# The Belavin–Polyakov bound on exchange energy

## Premises and statement

**1. At the energy: what is being squared.** A film of thickness $t$ covers the whole $xy$ plane. Its magnetisation has a fixed magnitude and a direction $\mathbf m(x,y)$, with $|\mathbf m|=1$, that does not depend on $z$. The exchange energy per volume is $A(\nabla\mathbf m)^2$ with a constant $A>0$, the square being summed over all components of $\mathbf m$ and all directions of differentiation. The integral over $z$ supplies a factor $t$:

$$E=At\int g\,d^2r,\qquad g=|\partial_x\mathbf m|^2+|\partial_y\mathbf m|^2.\tag{1}$$

Throughout, $E$ means this exchange energy, and the uniform state has $E=0$. No factor $1/2$ stands in front of $A$. In terms of the stiffness $J=2At$, for which the energy per area is $Jg/2$, every $8\pi At$ below reads $4\pi J$.

**2. At the charge: signs and behaviour at infinity.** With right-handed axes, define

$$Q=\frac1{4\pi}\int q\,d^2r,\qquad q=\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m).\tag{2}$$

Let $\rho,\chi$ be polar coordinates in the film. The field is taken to be infinitely differentiable and to tend uniformly to a single direction as $\rho\to\infty$, with first derivatives that fall at least as fast as $\rho^{-2}$. Both integrals then converge absolutely.

A proper rotation applied to all the spins changes neither $g$ nor $q$, so we choose the direction at infinity to be $-\mathbf e_z$. The reflection $m_y\to-m_y$ keeps $g$ and reverses $q$. Textures of charges $Q$ and $-Q$ therefore have the same set of energies.

**3. At the statement: what has to be proved.** The claim is

$$E\ge 8\pi At\,|Q|,\tag{3}$$

with equality if and only if, for one sign $\sigma=\pm1$ and at every point,

$$\mathbf D_\sigma\equiv\partial_y\mathbf m-\sigma\,\mathbf m\times\partial_x\mathbf m=0.\tag{4}$$

We call a solution self-dual for $\sigma=+1$ and anti-self-dual for $\sigma=-1$.

The "if" is a substitution. Differentiating $\mathbf m\cdot\mathbf m=1$ shows that both derivatives are perpendicular to $\mathbf m$. Under (4) they are also perpendicular to each other and equally long, so $g=2|\partial_x\mathbf m|^2$ and $q=\sigma|\partial_x\mathbf m|^2$. Hence $E=8\pi At\,\sigma Q$, and $E\ge0$ forces $\sigma Q=|Q|$.

For $Q=0$, (3) says $E\ge0$, with equality for the uniform state and no other, and that state solves (4). What remains for each route is the inequality for $Q\ne0$ and the necessity of (4).

## First route: completing a square at each point

**4. At the square: where the unit length enters.** Expanding the definition of $\mathbf D_\sigma$ gives

$$|\mathbf D_\sigma|^2=|\partial_y\mathbf m|^2+|\mathbf m\times\partial_x\mathbf m|^2-2\sigma\,\partial_y\mathbf m\cdot(\mathbf m\times\partial_x\mathbf m).$$

By Lagrange's identity the second term is $|\mathbf m|^2|\partial_x\mathbf m|^2-(\mathbf m\cdot\partial_x\mathbf m)^2$. The unit length makes the first factor 1 and the subtracted part zero, leaving $|\partial_x\mathbf m|^2$. A cyclic permutation turns the triple product in the last term into $q$. Thus, for either sign and at every point,

$$g=2\sigma q+|\mathbf D_\sigma|^2.\tag{5}$$

**5. At the integration: where the factor comes from.** Multiply (5) by $At$, integrate over the plane and use (2):

$$E=8\pi At\,\sigma Q+At\int|\mathbf D_\sigma|^2\,d^2r.\tag{6}$$

The $8\pi$ is the 2 of the cross term times the $4\pi$ in the definition of the charge. Equation (6) is a pair of identities, one for each $\sigma$, and both hold for every texture. The last term is not negative, so $E\ge8\pi At\,Q$ and $E\ge-8\pi At\,Q$. The stronger of the two has $\sigma=\operatorname{sgn}Q$, and it is (3).

**6. At equality: why one equation suffices.** With $\sigma=\operatorname{sgn}Q$, the excess of $E$ over the bound is the last term of (6). Its integrand is continuous and not negative. If it were positive at one point, it would be positive on a small disc and would give a positive integral. Equality therefore requires (4) everywhere, with the same sign in all parts of the film.

The companion equation $\partial_x\mathbf m=-\sigma\,\mathbf m\times\partial_y\mathbf m$ adds no condition, because $\mathbf m\times\mathbf D_\sigma=\mathbf m\times\partial_y\mathbf m+\sigma\,\partial_x\mathbf m$ vanishes together with $\mathbf D_\sigma$. This completes the first proof.

**7. At the leftover term: why it acts as a constant.** Let $\delta\mathbf m$ be a smooth variation that is perpendicular to $\mathbf m$ and vanishes outside a bounded region. The vectors $\delta\mathbf m$, $\partial_x\mathbf m$ and $\partial_y\mathbf m$ lie in one plane, so their triple product is zero. The remaining terms of the variation of $q$ combine into

$$\delta q=\partial_x\big[\mathbf m\cdot(\delta\mathbf m\times\partial_y\mathbf m)\big]+\partial_y\big[\mathbf m\cdot(\partial_x\mathbf m\times\delta\mathbf m)\big],$$

in which the two terms containing $\partial_x\partial_y\mathbf m$ cancel. A divergence of this kind integrates to zero, so $\delta Q=0$. Under such deformations the first term of (6) stays fixed, and a solution of (4) is a minimum of $E$.

## Second route: slicing the film along contours

This route cuts the film into curves of constant $m_z$, finds a winding number on each curve and bounds the energy curve by curve. It uses neither (5) nor (6).

**8. At the angles: where they are defined.** Write $\mathbf m=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$. On the open set $U$ where $0<\theta<\pi$, the angle $\theta$ is smooth. The azimuth $\phi$ is defined up to multiples of $2\pi$, but its gradient

$$\nabla\phi=\frac{m_x\nabla m_y-m_y\nabla m_x}{m_x^2+m_y^2}$$

is single-valued, smooth and free of curl on $U$. Let $\mathbf e_\theta$ and $\mathbf e_\phi$ be the unit tangent vectors of the spin sphere, with $\mathbf m\times\mathbf e_\theta=\mathbf e_\phi$ and $\mathbf m\times\mathbf e_\phi=-\mathbf e_\theta$. Then $\partial_i\mathbf m=\partial_i\theta\,\mathbf e_\theta+\sin\theta\,\partial_i\phi\,\mathbf e_\phi$, which gives

$$g=|\nabla\theta|^2+\sin^2\theta\,|\nabla\phi|^2,\qquad q=\sin\theta\,(\partial_x\theta\,\partial_y\phi-\partial_y\theta\,\partial_x\phi),\tag{7}$$

$$\mathbf D_\sigma=(\partial_y\theta+\sigma\sin\theta\,\partial_x\phi)\,\mathbf e_\theta+(\sin\theta\,\partial_y\phi-\sigma\,\partial_x\theta)\,\mathbf e_\phi.\tag{8}$$

On $U$, condition (4) is therefore the same as $\sin\theta\,\nabla\phi=\sigma\,\mathbf e_z\times\nabla\theta$.

**9. At the contours: why they close.** For $0<\beta<\pi$ let $\Gamma_\beta$ be the set of points with $\theta=\beta$. Call $\beta$ regular if $\nabla\theta$ vanishes nowhere on $\Gamma_\beta$. By Sard's theorem for smooth functions, the levels that are not regular have measure zero and can be omitted from integrals over $\beta$.

Since $\theta\to\pi$ at infinity, each $\Gamma_\beta$ is bounded. A regular contour is thus a compact smooth curve without ends, made of finitely many closed loops. On it take the normal $\mathbf n=\nabla\theta/|\nabla\theta|$ and the tangent $\boldsymbol\tau=\mathbf e_z\times\mathbf n$. This orients each loop with the smaller $\theta$ on its left. Writing $\partial_n$ and $\partial_\tau$ for the derivatives along these vectors, we have $\partial_\tau\theta=0$, and (7) becomes

$$g=|\nabla\theta|^2+\sin^2\beta\,\big[(\partial_\tau\phi)^2+(\partial_n\phi)^2\big],\qquad q=\sin\beta\,|\nabla\theta|\,\partial_\tau\phi.\tag{9}$$

**10. At the winding number: why all contours share it.** With $l$ the arc length, define

$$N=\frac1{2\pi}\oint_{\Gamma_\beta}\partial_\tau\phi\,dl,$$

summed over all loops of the contour. Around each loop $\mathbf m$ returns to its starting value, so $\phi$ changes by a multiple of $2\pi$ and $N$ is an integer.

Take two regular levels $\beta_1<\beta_2$. The band $\beta_1\le\theta\le\beta_2$ is compact and lies inside $U$. Its oriented boundary is $\Gamma_{\beta_2}$ together with $\Gamma_{\beta_1}$ reversed. Because $\nabla\phi$ has no curl in the band, Stokes' theorem makes the two contour integrals equal. Loops may split or merge between the two levels, but their total winding $N$ is the same.

**11. At the change of variables: why the winding is the charge.** Let $V$ be the part of $U$ where $\nabla\theta\ne0$. Neighbouring contours there are a distance $d\beta/|\nabla\theta|$ apart. For an integrable function $f$ the coarea formula expresses this as

$$\int_V f\,d^2r=\int_0^\pi d\beta\oint_{\Gamma_\beta}\frac{f}{|\nabla\theta|}\,dl.\tag{10}$$

The rest of the plane carries no charge. Where $\nabla\theta=0$ inside $U$, (7) gives $q=0$. Outside $U$ we have $\mathbf m=\pm\mathbf e_z$. If $q\ne0$ at such a point, the inverse function theorem makes $\mathbf m$ one-to-one nearby, so the point is isolated among the points outside $U$. Isolated points are countable and have zero area. Putting $f=q$ from (9) into (10) now gives

$$4\pi Q=\int_0^\pi\sin\beta\,(2\pi N)\,d\beta=4\pi N.$$

Hence $Q=N$, and the charge is an integer. For $Q\ne0$ no regular contour is empty, since an empty contour has no winding.

**12. At the energy of one contour: two costs that compete.** Define

$$F(\beta)=\oint_{\Gamma_\beta}|\nabla\theta|\,dl,\qquad G(\beta)=\oint_{\Gamma_\beta}\frac{(\partial_\tau\phi)^2}{|\nabla\theta|}\,dl.$$

For $Q\ne0$, $F$ is positive at every regular level. With $f=g$, (9) and (10) give

$$\frac E{At}=R+\int_0^\pi\big(F+G\sin^2\beta\big)\,d\beta.\tag{11}$$

The remainder $R\ge0$ is the integral of $\sin^2\theta\,(\partial_n\phi)^2$ over $V$ plus the integral of $g$ over the rest of the plane.

Now write $\partial_\tau\phi$ as the product of $|\nabla\theta|^{1/2}$ and $|\nabla\theta|^{-1/2}\partial_\tau\phi$. The Cauchy–Schwarz inequality, applied to the whole contour at once, gives

$$(2\pi Q)^2=\Big(\oint_{\Gamma_\beta}\partial_\tau\phi\,dl\Big)^2\le FG.\tag{12}$$

In (11), $F$ measures the cost of tilting the spins and $G$ the cost of winding them. For $Q\ne0$, (12) gives $G\ge(2\pi Q)^2/F$, so the smaller $F$ is, the larger is this lower limit on $G$.

**13. At the last step: the best compromise.** Drop $R$ from (11) and replace $G$ by its lower limit from (12). This gives a bound that depends on the contours through $F$:

$$E\ge E_c\equiv At\int_0^\pi\Big(F+\frac{4\pi^2Q^2\sin^2\beta}{F}\Big)\,d\beta.\tag{13}$$

For $b>0$ the function $F+b^2/F$ has the derivative $1-b^2/F^2$, so its minimum over positive $F$ is $2b$, at $F=b$. Here $b=2\pi|Q|\sin\beta$, and therefore

$$E\ge E_c\ge4\pi At\,|Q|\int_0^\pi\sin\beta\,d\beta=8\pi At\,|Q|.$$

This is (3). The $8\pi$ now arises as $2\pi$ from the winding, 2 from the minimum and 2 from the integral of $\sin\beta$.

**14. At equality: three conditions become one.** Three steps were inequalities, and equality in (3) requires that none of them loses anything.

- $R=0$ requires $\partial_n\phi=0$ on $V$, and $g=0$ almost everywhere outside $V$.
- Equality in (12) requires $\partial_\tau\phi=c(\beta)\,|\nabla\theta|$ at almost every level, with one constant $c$ for all loops of that level.
- The minimum requires $F=2\pi|Q|\sin\beta$ at almost every level.

Integrating the second condition along the contour gives $2\pi Q=cF$. The third then fixes $c=\sigma/\sin\beta$ with $\sigma=\operatorname{sgn}Q$. Together with the first, this says $\sin\theta\,\nabla\phi=\sigma|\nabla\theta|\,\boldsymbol\tau=\sigma\,\mathbf e_z\times\nabla\theta$, which is $\mathbf D_\sigma=0$ by (8).

By (10), the omitted levels occupy zero area in $V$. Outside $V$, $g=0$ implies $\mathbf D_\sigma=0$. So $\mathbf D_\sigma$ vanishes almost everywhere and, being continuous, everywhere. This completes the second proof.

## The textures that reach the bound

**15. At the existence of solutions.** Introduce $\zeta=x+iy$ and

$$w=\frac{m_x+im_y}{1+m_z}=\tan\frac\theta2\;e^{i\phi}.$$

Since $\nabla\ln w=\nabla\theta/\sin\theta+i\nabla\phi$ and $\sin\theta=2|w|/(1+|w|^2)$, (8) becomes

$$|\mathbf D_\sigma|^2=\frac{4\,|\partial_xw+i\sigma\,\partial_yw|^2}{(1+|w|^2)^2}.\tag{14}$$

This extends to $w=0$ by continuity, and the same formula with $1/w$ in place of $w$ covers the points where $\mathbf m=-\mathbf e_z$. For $\sigma=+1$, (4) is thus the Cauchy–Riemann condition, and a non-uniform solution is a meromorphic function $w(\zeta)$.

A meromorphic function that tends to infinity as $\zeta\to\infty$ is rational: $w=P/S$, where the polynomials have no common zero and $\deg P>\deg S$. Each such ratio meets the premises of comment 2. The region $\theta<\beta$ contains all zeros of $w$ and none of its poles, so the argument principle gives $Q=N=\deg P$. The complex conjugates of these functions are the anti-self-dual textures. The bound is therefore attained at every integer charge.

**16. At the circular profile: size and rotation angle are free.** For a positive integer $n$, a length $\lambda$ and an angle $\gamma$, take $w=e^{i\gamma}(\zeta/\lambda)^n$. Then

$$\theta=2\arctan(\rho/\lambda)^n,\qquad\phi=n\chi+\gamma,$$

where the power is taken before the arctangent. It follows that $\rho\,d\theta/d\rho=n\sin\theta$ and $g=2n^2\sin^2\theta/\rho^2$. Using $d\rho/\rho=d\theta/(n\sin\theta)$, the energy inside the radius $\rho$ is

$$E(\rho)=4\pi nAt\,[1-\cos\theta(\rho)]=8\pi nAt\,\frac{\rho^{2n}}{\lambda^{2n}+\rho^{2n}}.\tag{15}$$

The total is $8\pi nAt$, whatever the values of $\lambda$ and $\gamma$.

**17. At a profile that is too steep.** Keep $\phi=\chi$, so that $Q=1$, but take $\tan(\theta/2)=(\rho/\lambda)^p$, with $p$ a positive odd integer to keep the centre smooth. Now $g=(p^2+1)\sin^2\theta/\rho^2$, and the same substitution gives

$$E=4\pi At\,(p+1/p).$$

On the first route, $|\mathbf D_+|^2=(p-1)^2\sin^2\theta/\rho^2$ contributes $4\pi At\,(p-1)^2/p$, which is the excess over $8\pi At$. On the second route, $R=0$, $F=2\pi p\sin\beta$ and $G=2\pi/(p\sin\beta)$. Thus (12) is an equality and $E=E_c$. The whole excess comes from $F$ missing its best value.

**18. At a profile that is stretched.** Take $w=(x+iky)/\lambda$ with $k>0$, again of charge 1, and put $K=(k+1/k)/2$. By (5), $g$ is the mean of (14) over the two signs, so $g=4(1+k^2)/[\lambda^2(1+|w|^2)^2]$. In the variables $x/\lambda$ and $ky/\lambda$ the integral of $(1+|w|^2)^{-2}$ is $\pi$, and

$$E=8\pi At\,K.$$

The contours are the ellipses $x=\lambda\tan(\beta/2)\cos\phi$, $ky=\lambda\tan(\beta/2)\sin\phi$. On them

$$|\nabla\theta|\,dl=\frac{\sin\beta}{k}\,(\cos^2\phi+k^2\sin^2\phi)\,d\phi.$$

Integration gives $F=2\pi K\sin\beta$ and $G=2\pi/\sin\beta$. Then (11) gives $R=4\pi(K-1)$, and (13) gives $E_c=4\pi At\,(K+1/K)$. For $k\ne1$ we have $K>1$, and all three steps of the second route are strict inequalities.

How much does each of the three steps lose? The plot shows $E$, $E-AtR$ and $E_c$ in units of $8\pi At$, in which they depend on $k$ alone, for $k$ from 1/4 to 4, with a mark at the case $k=2$ tabulated below. From the top down, the gaps are the losses from dropping $R$ (half of the total excess), from the Cauchy–Schwarz inequality (12) and from $F$ missing its best value, and all three close only at the self-dual point $k=1$.

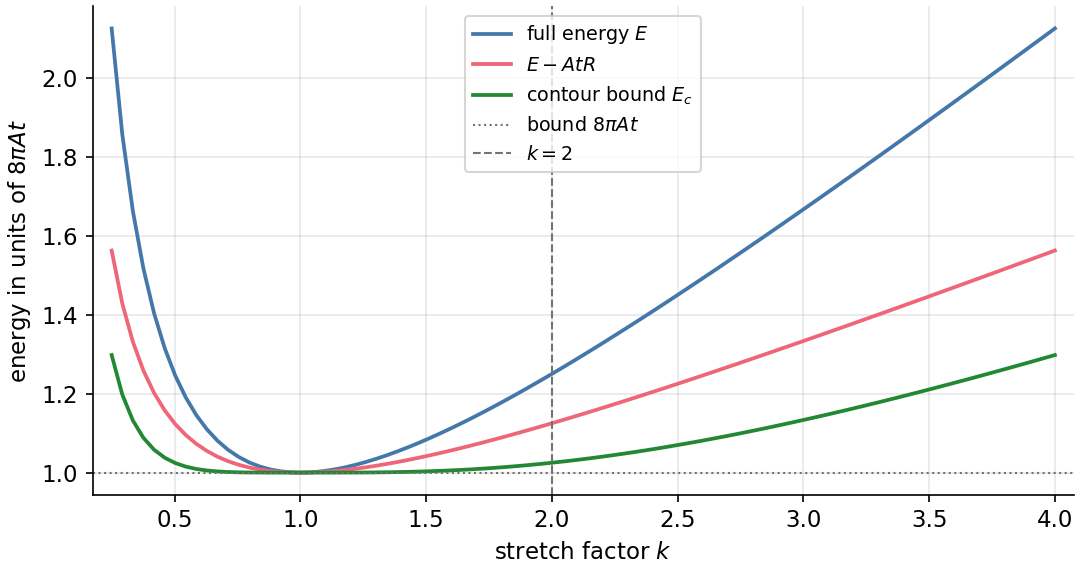

**19. At the numbers.** Model a Co film by the thickness $t$ = 1 nm and an assumed exchange constant $A$ = 1.5 × 10⁻¹¹ J/m. The results belong to this model. The least exchange energy per unit of charge, $8\pi At$, is 3.77 × 10⁻¹⁹ J, or 2.35 eV. At $T$ = 300 K it equals 91.0 times $k_BT$. The three textures of charge 1 have the following energies.

| Texture | $E$ (eV) | $E_c$ (eV) | $E-8\pi At$ (eV) |
|---|---|---|---|
| Self-dual, $n=1$ | 2.35 | 2.35 | 0 |
| Steep, $p$ = 3 | 3.92 | 3.92 | 1.57 |
| Stretched, $k$ = 2 | 2.94 | 2.41 | 0.588 |

These energies are measured from the uniform state, and none depends on $\lambda$. As $\lambda\to0$, the profile of comment 16 tends to $-\mathbf e_z$ at every point except the origin while its energy stays constant. The exchange term thus raises no barrier along this shrinking path, and the ratio $8\pi At/k_BT$ is not an activation energy for that path in units of $k_BT$.

## What each route assumes

**20. Premises common to both.** Both routes treat $\mathbf m$ as a continuum field of unit length. The first needs the length to simplify $|\mathbf m\times\partial_x\mathbf m|^2$, and the second needs it to describe the field by two angles. Both use a constant $At$, which is taken outside the integrals. Both use the equal weight of the $x$ and $y$ derivatives in (1): it matches the terms of the square in (5), and it lets $g$ keep its form in the contour frame of (9).

**21. The first route assumes local properties.** Identity (5) needs the unit length and first derivatives. Integrating it needs those derivatives to be square-integrable. No boundary condition and no integer value of $Q$ enter. For any region $\Omega$ of the film, with the integrals (1) and (2) restricted to it, the same steps give

$$E_\Omega\ge8\pi At\,|Q_\Omega|.$$

Choosing $\sigma$ at each point as the sign of $q$ gives the stronger form $E\ge2At\int|q|\,d^2r$. Regions of positive and negative charge density therefore add their costs even when their charges cancel in $Q$. The route does not show that $Q$ is an integer, and $Q_\Omega$ need not be one.

**22. The second route assumes global properties.** It needs smoothness for Sard's theorem and the coarea formula. It needs the limit at infinity to close the contours, and a field without singular points to apply Stokes' theorem between them. In return it proves that $Q$ is an integer, and it locates the energy on the spin sphere. Restricting (11) and (13) to a range of levels shows that the part of the film with $\beta_1<\theta<\beta_2$ holds at least

$$4\pi At\,|Q|\,(\cos\beta_1-\cos\beta_2).$$

The regions $m_z>0$ and $m_z<0$ thus each hold at least $4\pi At|Q|$, which is 1.18 eV per unit of charge in the model film.

The boundary premise cannot simply be dropped. Cut the $n=1$ profile of comment 16 at $\rho=\lambda$. Every contour inside this disc has winding 1, yet (15) gives an energy of $4\pi At$, because the levels $\beta>\pi/2$ are missing. The first route still applies to the disc, with $Q_\Omega=1/2$, and holds there as an equality.

**23. Uniformity through the thickness.** This premise supplied the factor $t$ in (1). Suppose instead that $\mathbf m$ depends smoothly on $z$, and that every plane of constant $z$ meets the premises of comment 2 with the same charge $Q$. The energy density is then $A(g+|\partial_z\mathbf m|^2)$. Either route bounds the integral of $g$ in each plane by $8\pi|Q|$, so

$$E\ge8\pi At\,|Q|+A\int|\partial_z\mathbf m|^2\,d^3r.$$

Inequality (3) still holds, and equality requires a texture that is both uniform through the thickness and self-dual or anti-self-dual.